# How good must a preconditioner be to finish in 40 steps?

Suppose you must solve $(H-\sigma)x=b$, where $H$ is a Hamiltonian matrix and the energy $\sigma$ lies in the gap between occupied and empty levels. The eigenvalues of $H-\sigma$ then have both signs. MINRES, an iterative solver, accepts this but needs a positive definite preconditioner, which can rescale the eigenvalues but never change how many are negative.

**The ideal.** The best target is therefore to move every eigenvalue to $+1$ or $-1$. After $k$ steps, MINRES has applied to the residual the best polynomial $q(t)$ of degree at most $k$ with $q(0)=1$. Since $1-t^2$ vanishes at both $\pm1$, two steps suffice.

**The imperfect case.** A cheaper preconditioner leaves the magnitudes spread between $\delta_0$ and $\delta_1$. Let $\kappa=\delta_1/\delta_0$. A polynomial in $t^2$ treats both signs alike, but costs two steps per degree. In that variable the spread is $\kappa^2$, and the standard Chebyshev result, which contains the square root of the spread, gives

$$\frac{\|r_{2m}\|}{\|r_0\|}\le 2\rho^m,\qquad \rho=\frac{\kappa-1}{\kappa+1},$$

with the residual $r$ measured in the norm set by the preconditioner.

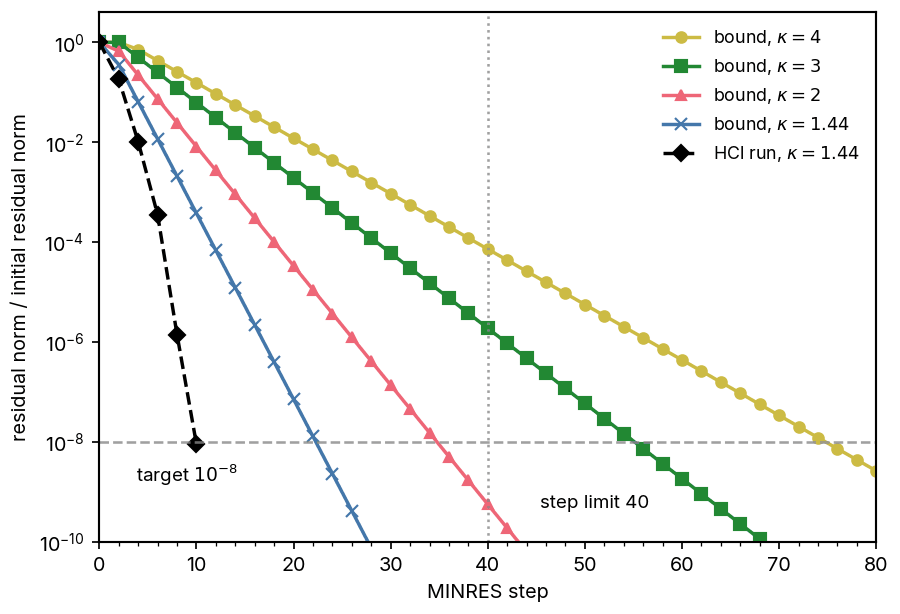

**The shape.** A constant factor per pair of steps makes a straight line on the logarithmic axis. Check the green line: for $\kappa=3$, $\rho=1/2$, so the ten pairs between steps 20 and 40 should lower it by $2^{10}\approx1000$, three decades. The flat start of the green and yellow lines comes from the prefactor 2: the bound is capped at 1, because the MINRES residual never grows.

**Choosing $\kappa$.** Find where the two grey lines cross. A preconditioner is guaranteed to meet the target in time only if its coloured line passes on or below that point. The two lines that enclose the crossing bracket the largest allowed $\kappa$. Setting $2\rho^{20}=10^{-8}$ gives $\rho\approx0.385$, so

$$\kappa_{\max}=\frac{1+\rho}{1-\rho}\approx2.25 .$$

Design for 2.2. Going lower pays only if the preconditioner stays cheap: from salmon to blue, the step count falls by a factor of about 1.5, so the cost per step may rise by no more than that.

**What a real run adds.** The black line is a Hartree–Fock calculation for HCl, with a preconditioner built from the starting guess and $\sigma$ at mid-gap. Compare its arrival at the target with that of the blue line, which has the same $\kappa$. The bound must cover eigenvalues anywhere in the allowed intervals; MINRES adapts to those actually present, which probably explains the downward bend. This small basis also helps, since symmetry alone would end the exact iteration by step 18. For a larger basis, plan with the coloured lines, and recompute $\kappa$ whenever $\sigma$ moves: close to the highest occupied level, at $\sigma=-0.90$ Ry, the same guess gives $\kappa=14$.